# Target coverage at maximum gettering in reactive sputtering: limits and scaling

## The model

A titanium target with racetrack area $A_t$ is sputtered in argon and nitrogen. The sputtered material lands uniformly on a collector of area $A_c$, which stands for wafer, shields and walls together. TiN covers a fraction $\theta_t$ of the racetrack and a fraction $\theta_c$ of the collector. All results below rest on the premises of the Berg model for a 1:1 compound:

- Both surfaces are in a steady state.
- A uniform flux $J=I/(eA_t)$ of singly charged ions strikes the target, where $I$ is the ion current and $e$ the elementary charge.
- Each ion removes $Y_m$ titanium atoms from bare metal or $Y_c$ TiN units from nitride, and both yields are constant.
- Nitrogen molecules of mass $m$, partial pressure $p$ and temperature $T$ reach both surfaces with the flux $F=p/\sqrt{2\pi m k_BT}$.
- A molecule sticks with probability $\alpha$ on metal and does not stick on nitride. Each stuck molecule converts two titanium atoms.

On the target, nitride forms as fast as it is sputtered away:

$$2\alpha F(1-\theta_t)=JY_c\theta_t. \tag{1}$$

With $a=A_c/A_t$, the collector receives a nitride flux $F_c=JY_c\theta_t/a$ and a metal flux $F_m=JY_m(1-\theta_t)/a$. Its coverage grows when gas or nitride lands on metal and shrinks when metal lands on nitride:

$$(2\alpha F+F_c)(1-\theta_c)=F_m\theta_c. \tag{2}$$

The collector takes up, or getters, $Q_c=\alpha F(1-\theta_c)A_c$ molecules per second.

## Dimensional analysis

The balances contain three fluxes, $\alpha F$, $JY_m$ and $JY_c$, and two areas. Five quantities with two independent dimensions, area and time, form three dimensionless groups:

$$a=\frac{A_c}{A_t},\qquad r=\frac{Y_m}{Y_c},\qquad u=\frac{2\alpha F}{JY_c}=\frac{p}{p_0},$$

where the pressure scale is

$$p_0=\frac{JY_c}{2\alpha}\sqrt{2\pi m k_BT}.$$

As the unit of uptake we take $Q_0=JA_tY_m/2$, the gas flow that would nitride all the metal leaving a clean target. The ratio $q=Q_c/Q_0$ is then a function of $u$, $a$ and $r$. Maximizing over pressure removes $u$, so the coverage at the peak is a function of $a$ and $r$. Ion current, gas temperature and sticking probability drop out of it.

## The peak

Equation (1) gives $\theta_t=u/(1+u)$. Dividing Eq. (2) by $JY_c/a$ gives $(au+\theta_t)(1-\theta_c)=r(1-\theta_t)\theta_c$, and therefore

$$1-\theta_c=\frac{r}{r+(a+1)u+au^2}.$$

Since $q=au(1-\theta_c)/r$, the uptake is

$$q=\frac{a}{a+1+au+r/u}. \tag{3}$$

The terms $au$ and $r/u$ have a fixed product, so their sum is least when they are equal, at $u^*=\sqrt{r/a}$. With a star marking values at the peak,

$$\boxed{\theta_t^*=\frac{1}{1+\sqrt{aY_c/Y_m}}},\qquad q^*=\frac{a}{a+1+2\sqrt{ar}}. \tag{4}$$

In dimensional form, the peak lies at $p^*=p_0\sqrt{r/a}$ and has the height

$$\boxed{Q_c^*=\frac{JA_t}{2}\,\frac{aY_mY_c}{(a+1)Y_c+2\sqrt{aY_cY_m}}}.$$

Both $p^*$ and $Q_c^*$ are proportional to the ion current. The bare fraction of the collector at the peak is $1-\theta_c^*=\sqrt{ar}/(a+1+2\sqrt{ar})$, which is less than 1/2 for all positive $a$ and $r$.

The uptake peak grows taller and moves toward a more metallic target as the collector grows. The curves show Eq. (3) against the target coverage $\theta_t=u/(1+u)$ for five area ratios at $r$ = 4, the yield ratio assumed below for TiN. Their maxima lie on the line traced by Eq. (4), from $\theta_t^*$ = 0.667 and $q^*$ = 0.167 at $a$ = 1 to $\theta_t^*$ = 0.0821 and $q^*$ = 0.847 at $a$ = 500.

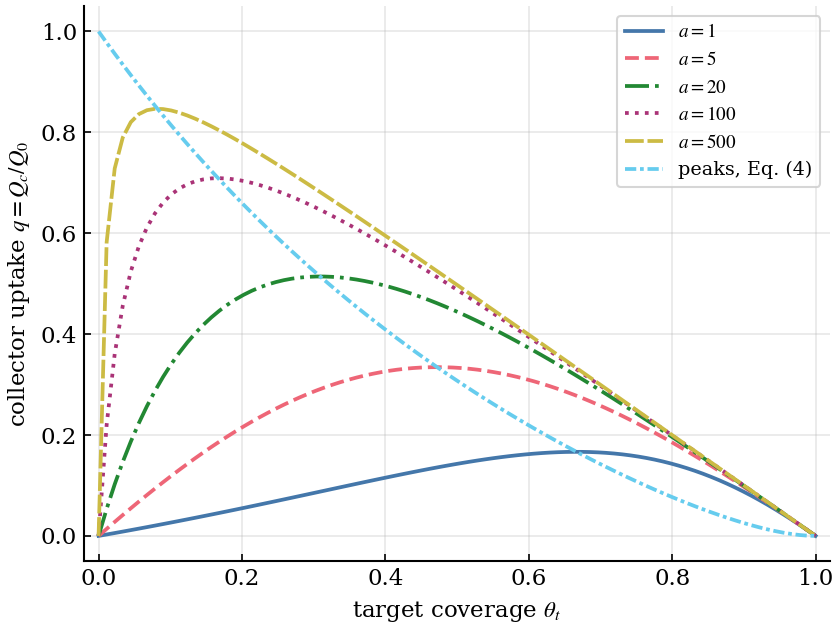

If the collector has its own sticking probability $\alpha_c$, the gas term in Eq. (2) and the uptake each gain a factor $\alpha_c/\alpha$. Equations (3) and (4) then hold with $a$ replaced by $a\alpha_c/\alpha$.

## Low and high pressure

Expanding Eq. (3) at its two ends gives

$$q=\frac{au}{r}\left[1-\frac{(a+1)u}{r}+\dots\right]\quad(u\to0),$$

$$q=\frac1u\left[1-\frac{a+1}{au}+\dots\right]\quad(u\to\infty).$$

At low pressure the leading term is $Q_c=\alpha FA_c$: the collector is bare and the gas supply limits the uptake. At high pressure $1/u$ approaches $1-\theta_t$, so the metal supply from the poisoned target is the limit. The two leading terms cross at $u^*$, the position of the peak.

## Small and large collector

The peak coverage depends on the ratio $a/r$. The geometric series applied to Eq. (4) gives

$$\theta_t^*=1-\sqrt{a/r}+\dots\quad(a\ll r),$$

$$\theta_t^*=\sqrt{r/a}\left(1-\sqrt{r/a}+\dots\right)\quad(a\gg r).$$

The crossover is $a=r$, where $\theta_t^*=1/2$. A collector with $a>r$ thus passes its peak while most of the target is still metallic.

The peak height has different crossovers, because its denominator holds three competing terms. The term $2\sqrt{ar}$ equals 1 at $a=1/(4r)$ and equals $a$ at $a=4r$. For $r\gg1$ there are three regimes:

| Range | Largest term | Expansion of $q^*$ |
|---|---|---|
| $a\ll 1/(4r)$ | $1$ | $a\left(1-2\sqrt{ar}+\dots\right)$ |
| $1/(4r)\ll a\ll 4r$ | $2\sqrt{ar}$ | $\frac12\sqrt{a/r}\left(1-\frac{a+1}{2\sqrt{ar}}+\dots\right)$ |
| $a\gg 4r$ | $a$ | $1-2\sqrt{r/a}+\frac{4r-1}{a}+\dots$ |

As the collector grows at fixed $r\gg1$, the peak uptake first rises in proportion to $A_c$, then as $\sqrt{A_c}$, and finally saturates at $Q_0$. The relation $1/q^*=1+2\sqrt{r/a}+1/a$ is a quadratic in $1/\sqrt a$. Reaching a fraction $q^*=f<1$ therefore takes

$$a=\left(\sqrt{r+1/f-1}-\sqrt r\right)^{-2}. \tag{5}$$

## Small and large yield ratio

At fixed $a$, the peak height can be written as

$$q^*=\frac{a}{a+1}\,\frac{1}{1+\varepsilon},\qquad \varepsilon=\frac{2\sqrt{ar}}{a+1}.$$

The crossover $\varepsilon=1$ lies at $r_\times=(a+1)^2/(4a)$. On its two sides,

$$Q_c^*=\frac{JY_m}{2}\,\frac{A_tA_c}{A_t+A_c}\,(1-\varepsilon+\dots)\quad(r\ll r_\times),$$

$$Q_c^*=\frac J4\sqrt{A_tA_cY_mY_c}\,\left(1-\frac1\varepsilon+\dots\right)\quad(r\gg r_\times).$$

In the first regime the nitride yield drops out of the leading term. In the second, the geometric means of the areas and of the yields set the uptake. The leading terms exceed the full result by the factors $1+\varepsilon$ and $1+1/\varepsilon$ respectively, so each is twice too large at the crossover.

Logarithmic differentiation gives the local scaling exponents, each with the other inputs fixed:

$$\frac{\partial\ln Q_c^*}{\partial\ln Y_c}=\frac{\varepsilon}{2(1+\varepsilon)}=1-\frac{\partial\ln Q_c^*}{\partial\ln Y_m},\qquad \frac{\partial\ln Q_c^*}{\partial\ln A_c}=\frac{1+\sqrt{ar}}{a+1+2\sqrt{ar}}.$$

## Width of the peak

With $x=\ln(p/p^*)$, the sum $au+r/u$ becomes $2\sqrt{ar}\cosh x$, and

$$\frac{q}{q^*}=\frac{1+\varepsilon}{1+\varepsilon\cosh x}.$$

The peak is symmetric on a logarithmic pressure axis and falls to half height where $\cosh x=2+1/\varepsilon$. The ratio of the two half-height pressures is

$$W=\exp\left[2\,\mathrm{arcosh}\left(2+1/\varepsilon\right)\right].$$

For small $\varepsilon$ this is $(4/\varepsilon^2)(1+4\varepsilon+\dots)$. For large $\varepsilon$ it is $(7+4\sqrt3)\left[1+2/(\sqrt3\,\varepsilon)+\dots\right]$. Because $W$ decreases with $\varepsilon$, the peak spans more than a factor $7+4\sqrt3$ in pressure for any areas and yields.

## Numbers for TiN with a collector twenty times the racetrack

Take $a$ = 20, $A_t$ = 200 cm², $I$ = 5 A, $T$ = 300 K and $m$ = 28 amu. We assume the model parameters $Y_m$ = 0.4, $Y_c$ = 0.1 and $\alpha$ = 0.3, so the results belong to this model of a TiN process. One sccm means 1 cm³ per minute of ideal gas at 273.15 K and 1 atm.

| Quantity | Value |
|---|---|
| Yield ratio $r$ | 4 |
| Target coverage $\theta_t^*$ | 0.309 |
| Collector coverage $\theta_c^*$ | 0.770 |
| Pressure scale $p_0$ | 0.00905 Pa |
| Peak pressure $p^*$ | 0.00405 Pa |
| Uptake scale $Q_0$ | 13.9 sccm |
| Peak uptake $Q_c^*$ | 3.21 × 10¹⁸ molecules/s, or 7.17 sccm |
| Half-height pressure ratio $W$ | 38.3 |

The area ratio exceeds $r$, so the target is mostly metallic at the peak. The peak height, however, is near both of its crossovers, $4r$ = 16 in area ratio and $r_\times$ = 5.51 in yield ratio. With $\varepsilon$ = 0.852, the leading terms for small and large $r$ are too high by factors of 1.85 and 2.17, so this setting calls for the full Eq. (4).

Locally, $Q_c^*$ scales with the exponents 0.77 in $Y_m$, 0.23 in $Y_c$ and 0.26 in $A_c$. Of these three inputs, the metal yield has the strongest effect. Changing the collector area with everything else fixed gives:

| $a$ | $\theta_t^*$ | $q^*$ | $p^*$ (Pa) |
|---|---|---|---|
| 1 | 0.667 | 0.167 | 0.0181 |
| 5 | 0.472 | 0.335 | 0.00809 |
| 20 | 0.309 | 0.514 | 0.00405 |
| 100 | 0.167 | 0.709 | 0.00181 |
| 500 | 0.0821 | 0.847 | 8.09 × 10⁻⁴ |

By Eq. (5), raising $q^*$ to 0.9 would take an area ratio of 1310.

## Consequence for the flow curve

With a pump of constant speed $S$, the steady nitrogen inflow is the sum of target uptake, collector uptake and pumped flow:

$$Q_{\rm in}=\frac{Q_0}{r}\,\theta_t+Q_c+\frac{Sp}{k_BT}.$$

The first and last terms rise with pressure everywhere, and $Q_c$ rises up to $p^*$. A turning point of $Q_{\rm in}(p)$, which is needed for one inflow to have several steady states, must therefore lie at $\theta_t>\theta_t^*$. In the TiN model, the inflow rises monotonically with pressure at least up to a target coverage of 0.309, whatever the pump speed.